# Residual-exchange error of a single-spin π pulse

**Conventions.** Spin 1 is driven and spin 2 is a spectator. The operators $S_{j\alpha}=\sigma_\alpha/2$ are dimensionless. Tensor products list spin 1 first. The exchange energy $J$ enters as the Ising term $J\,S_{1z}S_{2z}$, and $\Omega>0$ is the angular Rabi frequency. The pulse is square, acts on spin 1 alone and lasts $T=\pi/\Omega$. Decoherence and the flip-flop part of the exchange are left out of the model. The small parameter is

$$x=\frac{J}{\hbar\Omega}.$$

## Problem 1: The two conditional lines

The Hamiltonian is

$$H=\hbar\omega_1S_{1z}+\hbar\omega_2S_{2z}+J\,S_{1z}S_{2z}+2\hbar\Omega\cos(\omega t)\,S_{1x}.$$

Find the resonance frequencies of spin 1 for the two states of spin 2. Then find the Hamiltonian of spin 1 in the rotating frame, with the terms oscillating at $2\omega$ dropped.

**Solution.** Without the drive, $S_{2z}$ is conserved. Write its eigenvalue as $m/2$ with $m=\pm1$. The terms containing $S_{1z}$ are then $(\hbar\omega_1+mJ/2)S_{1z}$, so the lines lie at

$$\omega_1+\frac{mJ}{2\hbar}.$$

They are separated by $J/\hbar$, and their centre is $\omega_1$.

Let spin 1 rotate at $\omega$ and spin 2 at $\omega_2$. In this frame $S_{1x}$ becomes $S_{1x}\cos\omega t-S_{1y}\sin\omega t$, and the drive becomes

$$\hbar\Omega\left[S_{1x}(1+\cos2\omega t)-S_{1y}\sin2\omega t\right].$$

Dropping the terms at $2\omega$ leaves $\hbar\Omega S_{1x}$. The drive does not act on spin 2, so each $m$ has its own $2\times2$ block:

$$H_m=\frac{\hbar}{2}\left(\Omega\sigma_x+\delta_m\sigma_z\right),\qquad \delta_m=\omega_1-\omega+\frac{mJ}{2\hbar}.$$

A centred drive, $\omega=\omega_1$, has detunings $\delta_m=mJ/(2\hbar)$. Each is half the line separation in magnitude.

## Problem 2: The pulse in one block

Find the propagator of block $m$ after the time $T=\pi/\Omega$, and the probability that spin 1 flips.

**Solution.** Put $a_m=\delta_m/\Omega$ and $r_m=\sqrt{1+a_m^2}$. Because $\sigma_x$ and $\sigma_z$ anticommute, $(\sigma_x+a_m\sigma_z)^2=r_m^2$. The exponential series therefore splits into a cosine and a sine:

$$U_m=e^{-i\frac{\pi}{2}(\sigma_x+a_m\sigma_z)}=\cos\frac{\pi r_m}{2}-i\,\frac{\sigma_x+a_m\sigma_z}{r_m}\sin\frac{\pi r_m}{2}.$$

The flip probability is the squared modulus of the off-diagonal element:

$$P_m=\frac{\sin^2(\pi r_m/2)}{1+a_m^2}.$$

For a centred drive $a_m=mx/2$, so both blocks have the same flip probability $P$. The sign of the $\sigma_z$ term differs between them.

## Problem 3: Average fidelity of a two-qubit gate

Let $V$ be the target, $U$ the actual unitary and $M=V^\dagger U$. Average $|\langle\psi|M|\psi\rangle|^2$ over uniformly distributed pure states of the two qubits.

**Solution.** Expand $|\psi\rangle$ in the eigenvectors of the unitary $M$, with eigenvalues $\mu_k$ and weights $p_k$. Then

$$F=\sum_{k,l}\mu_k\mu_l^*\,\langle p_kp_l\rangle .$$

For uniformly distributed states in four dimensions the weights are uniform on the simplex $\sum_kp_k=1$. A single weight then has density $3(1-p)^2$, and

$$\langle p_k^2\rangle=\int_0^1 3p^2(1-p)^2\,dp=\frac1{10}.$$

From $\langle p_k\sum_lp_l\rangle=\langle p_k\rangle=1/4$ it follows that $1/10+3\langle p_kp_l\rangle=1/4$ for $k\neq l$. Hence $\langle p_kp_l\rangle=1/20$. With $|\mu_k|=1$,

$$F=\frac{|\mathrm{Tr}\,M|^2+4}{20},\qquad 1-F=\frac45\left(1-\frac{|\mathrm{Tr}\,M|^2}{16}\right).$$

## Problem 4: Infidelity of the centred pulse

The target is a π rotation of spin 1 with spin 2 untouched, $V=-i\sigma_x\otimes\mathbb 1$. Find the infidelity for $\omega=\omega_1$ in closed form, and expand it in $x$.

**Solution.** In block $m$ the required trace is that of $i\sigma_xU_m$. The cosine term gives $\mathrm{Tr}\,\sigma_x=0$, and the $\sigma_z$ term gives $\mathrm{Tr}(\sigma_x\sigma_z)=0$. What remains is

$$\mathrm{Tr}(i\sigma_xU_m)=\frac{2\sin(\pi r_m/2)}{r_m}.$$

The two blocks contribute equally, so $|\mathrm{Tr}\,M|^2=16P$ and

$$1-F=\frac45(1-P)=\frac45\left[1-\frac{\sin^2\!\left(\frac{\pi}{2}\sqrt{1+x^2/4}\right)}{1+x^2/4}\right].$$

For small $x$, $\sqrt{1+x^2/4}=1+x^2/8+O(x^4)$. The sine squared is therefore $1-\pi^2x^4/256$ up to higher orders. The denominator contributes $1-x^2/4+x^4/16$. Together,

$$1-F=\frac{x^2}{5}\left[1-\frac{x^2}{4}\left(1-\frac{\pi^2}{16}\right)+O(x^4)\right].$$

The leading term is the result sought:

$$\boxed{\,1-F\simeq\frac15\left(\frac{J}{\hbar\Omega}\right)^2\,}$$

The quadratic term comes from the tilt of the rotation axis. The excess rotation angle enters at fourth order.

The leading term rises above the closed form as $x$ grows, while the expansion through $x^4$ stays closer to it. The curves show the infidelity against $x$ for the centred drive, $\omega=\omega_1$, with the pulse time fixed at $T=\pi/\Omega$. At $x=1$ the leading term gives 0.200 and the closed form 0.182.

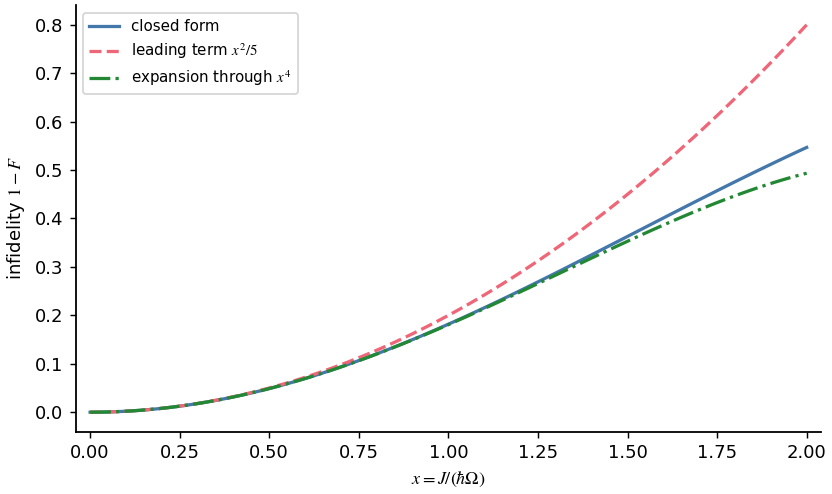

## Problem 5: What kind of error it is

(a) Find $M$ to first order in $x$. (b) Compare the infidelity with that of idling for the same time $T$, with the identity as target. (c) Show that small additional single-spin rotations cannot lower the leading infidelity of the pulse.

**Solution.** (a) To first order $r_m=1$, so $U_m\simeq-i(\sigma_x+\tfrac{mx}{2}\sigma_z)$. With $\sigma_x\sigma_z=-i\sigma_y$,

$$M\simeq\mathbb 1-\frac{ix}{2}\,\sigma_y\otimes\sigma_z .$$

The interaction picture of the drive gives the same operator. There $\sigma_z$ of spin 1 turns into $\sigma_z\cos\Omega t+\sigma_y\sin\Omega t$. Over the pulse the cosine integrates to zero and the sine to $2/\Omega$. The exchange term $(J/4)\sigma_z\otimes\sigma_z$ thus produces the generator

$$\frac{J}{4\hbar}\,\frac{2}{\Omega}\,\sigma_y\otimes\sigma_z=\frac{x}{2}\,\sigma_y\otimes\sigma_z.$$

(b) Without the drive, in the frame rotating at $\omega_1$ and $\omega_2$, the evolution is $\exp(-i\phi\,\sigma_z\otimes\sigma_z)$ with $\phi=JT/(4\hbar)=\pi x/4$. Its trace is $4\cos\phi$, so

$$1-F_{\text{idle}}=\frac45\sin^2\frac{\pi x}{4}\simeq\frac{\pi^2x^2}{20}.$$

To leading order the pulse has $4/\pi^2$ times the idling infidelity. This factor is the square of $2/\pi$, the mean of $\sin\Omega t$ over the pulse.

(c) For $M=e^{-iK}$ with $K$ small, Hermitian and traceless, $\mathrm{Tr}\,M\simeq4-\tfrac12\mathrm{Tr}K^2$. Problem 3 then gives $1-F\simeq\tfrac15\mathrm{Tr}K^2$. Here $K=\tfrac{x}{2}\sigma_y\otimes\sigma_z$.

Small single-spin rotations add $L=A\otimes\mathbb 1+\mathbb 1\otimes B$ to $K$ at first order, with $A$ and $B$ traceless and Hermitian. Since $\mathrm{Tr}\,\sigma_y=\mathrm{Tr}\,\sigma_z=0$, the cross term $\mathrm{Tr}(KL)$ vanishes. The infidelity becomes $\tfrac15(\mathrm{Tr}K^2+\mathrm{Tr}L^2)$, which is smallest at $L=0$.

## Problem 6: Why the drive is centred

Let the drive be displaced by $\omega_1-\omega=b\,\Omega$ with $|b|\ll1$. Keep the target $-i\sigma_x\otimes\mathbb 1$ in the frame of the drive. Find the leading infidelity, and evaluate it for a drive placed on one of the conditional lines.

**Solution.** Now $a_\pm=b\pm x/2$. By Problem 4 each block contributes $2g(a_m)$ to the trace, where

$$g(a)=\frac{\sin\!\left(\frac{\pi}{2}\sqrt{1+a^2}\right)}{\sqrt{1+a^2}}=1-\frac{a^2}{2}+O(a^4).$$

Therefore

$$1-F=\frac45\left[1-\left(\frac{g(a_+)+g(a_-)}{2}\right)^2\right]\simeq\frac25\left(a_+^2+a_-^2\right)=\frac{x^2+4b^2}{5}.$$

The minimum over $b$ is at $b=0$, the midpoint of the two lines. On either line $b=\pm x/2$, and the leading infidelity is $2x^2/5$, twice the centred value. One block is then free of error, but the other has the full detuning $J/\hbar$.

## Problem 7: A Si/SiGe pair

A model Si/SiGe double dot has a residual exchange $J/h$ = 50 kHz. One spin is driven at a Rabi frequency $\Omega/2\pi$ = 5 MHz, centred between its conditional lines.

(a) Find the pulse time, the detunings and the infidelity. (b) Compare with idling and with a drive on one line. (c) Find the largest residual exchange for which this error stays within a budget of 10⁻⁴.

**Solution.** (a) The pulse lasts $T=\pi/\Omega$ = 100 ns. The drive is detuned from each line by $J/(2h)$ = 25 kHz. Since $\hbar\Omega=h\,(\Omega/2\pi)$, the factors of $2\pi$ cancel in

$$x=\frac{J/h}{\Omega/2\pi},$$

which equals 0.0100. The boxed result gives

$1-F\simeq x^2/5$ = **2.00 × 10⁻⁵**.

The closed form of Problem 4 gives 2.00 × 10⁻⁵. The leading term exceeds it by a relative amount of 9.6 × 10⁻⁶.

(b) The three cases, all for the duration $T$, are:

| Case | Formula | Infidelity |
|---|---|---|
| π pulse, drive centred | $x^2/5$ | 2.00 × 10⁻⁵ |
| π pulse, drive on one line | $2x^2/5$ | 4.00 × 10⁻⁵ |
| idling | $\tfrac45\sin^2(\pi x/4)$ | 4.93 × 10⁻⁵ |

(c) Setting $x^2/5$ equal to the budget $\eta$ gives

$$\frac{J_{\max}}{h}=\frac{\Omega}{2\pi}\sqrt{5\eta},$$

which is 112 kHz. At a fixed budget the permitted exchange grows in proportion to the Rabi frequency. At fixed exchange, doubling the Rabi frequency divides the leading infidelity by four.